# Choosing the cathode angle for a plating test

I want one test panel whose two ends plate at very different rates: mean current densities at least ten times apart between the fifths of the current at either end. Two cells are on offer, both calculated with the solution's resistance as the only thing steering the current.

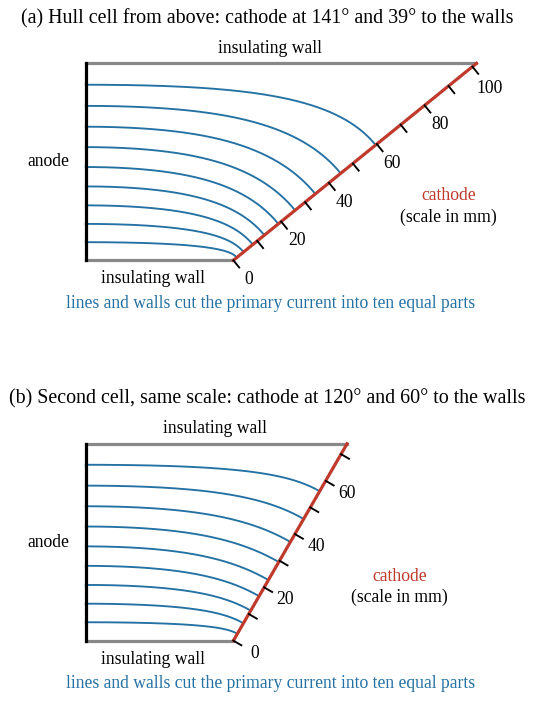

In (a), the topmost blue line lands near 60 mm. The last tenth of the current is spread over the remaining 42 mm of a 102 mm cathode!

Is the sharp upper corner starving the metal? Near a corner of angle $\beta$, the current collected within a distance $s$ should grow as $s^{90°/\beta}$. For 39°, doubling the current then means stretching $s$ by $2^{39/90}=1.35$. The next line down lands near 45 mm, so $s$ goes from 42 to 57 mm: a factor of 1.36. The corner law holds. In (b) it asks for $2^{60/90}=1.59$; the top two lines there give the check.

Now the choice. Equal currents mean that density goes as one over length. In (a), the lowest fifth occupies about 4 mm, so the contrast is $57/4\approx14$. The same count in (b) stays below five.

I'll take the 39° cell, with some caution: charge-transfer resistance at the cathode will shrink that 14, so the tenfold range needs checking at the working current.